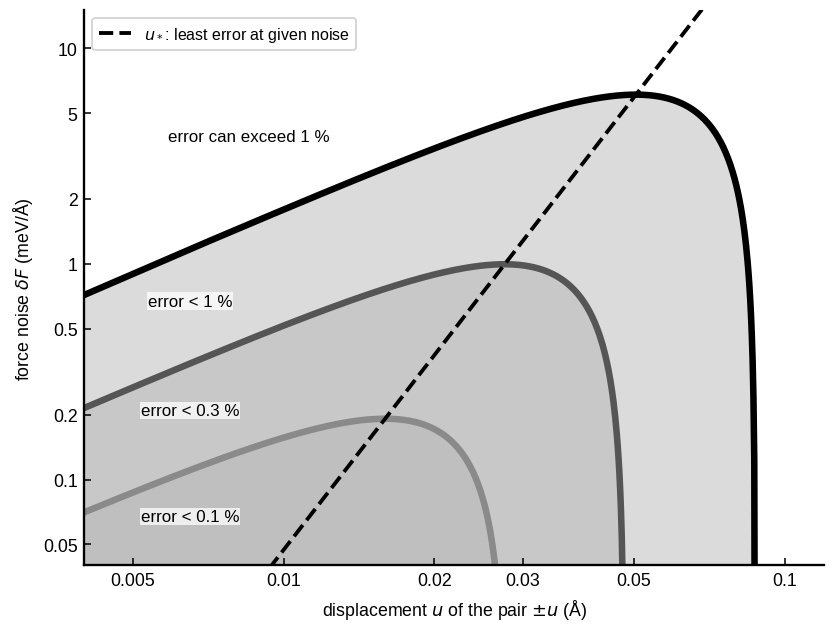

**Tomasi:** We need this model atom's harmonic frequency to 0.3 %. It sits between two fixed neighbours on Morse springs, and we take the force constant from forces at $+u$ and $-u$. We're at $u=0.05$ Å, with each force uncertain by up to $\delta F=1$ meV/Å. The figure says to converge the forces better: go down, and the error shrinks.

**Ayşe:** I read it as saying that we should change $u$. Better forces alone won't get us there.

**Tomasi:** Even ten times better?

**Ayşe:** Put your finger on 0.05 Å and go straight down. Which side of the dark grey curve are you on when you reach the bottom?

**Tomasi:** The right side, all the way. I never enter the 0.3 % region.

**Ayşe:** Because that steep edge isn't set by noise. The force contains a term $-bu^3$ besides $-ku$, which shifts the frequency by the fraction $bu^2/2k$. With $k=9.0$ eV/Å$^2$ and $b=23.6$ eV/Å$^4$, that is 0.33 % at 0.05 Å, even with perfect forces.

**Tomasi:** All right, $u$ has to come down. How far?

**Ayşe:** To the displacement that tolerates the most noise: below the top of the dark grey curve. For a worst-case error $E$, the allowed noise is $\delta F=u(2kE-bu^2)$. It peaks when the anharmonic term uses one third of the error budget, so the top lies at the steep edge's displacement divided by $\sqrt3$. Check it on the axis.

**Tomasi:** It fits. But at that top, our 1 meV/Å only just reaches the boundary.

**Ayşe:** So we do both: move $u$ there and halve the noise. At 0.5 meV/Å the allowed stretch runs from about 0.01 to 0.04 Å, so the exact choice hardly matters.

**Tomasi:** And for another material?

**Ayşe:** The same recipe, with its own $k$ and $b$. It only covers noise whose bound doesn't depend on $u$, though. A poor basis that rescales every force would spoil the frequency at any displacement.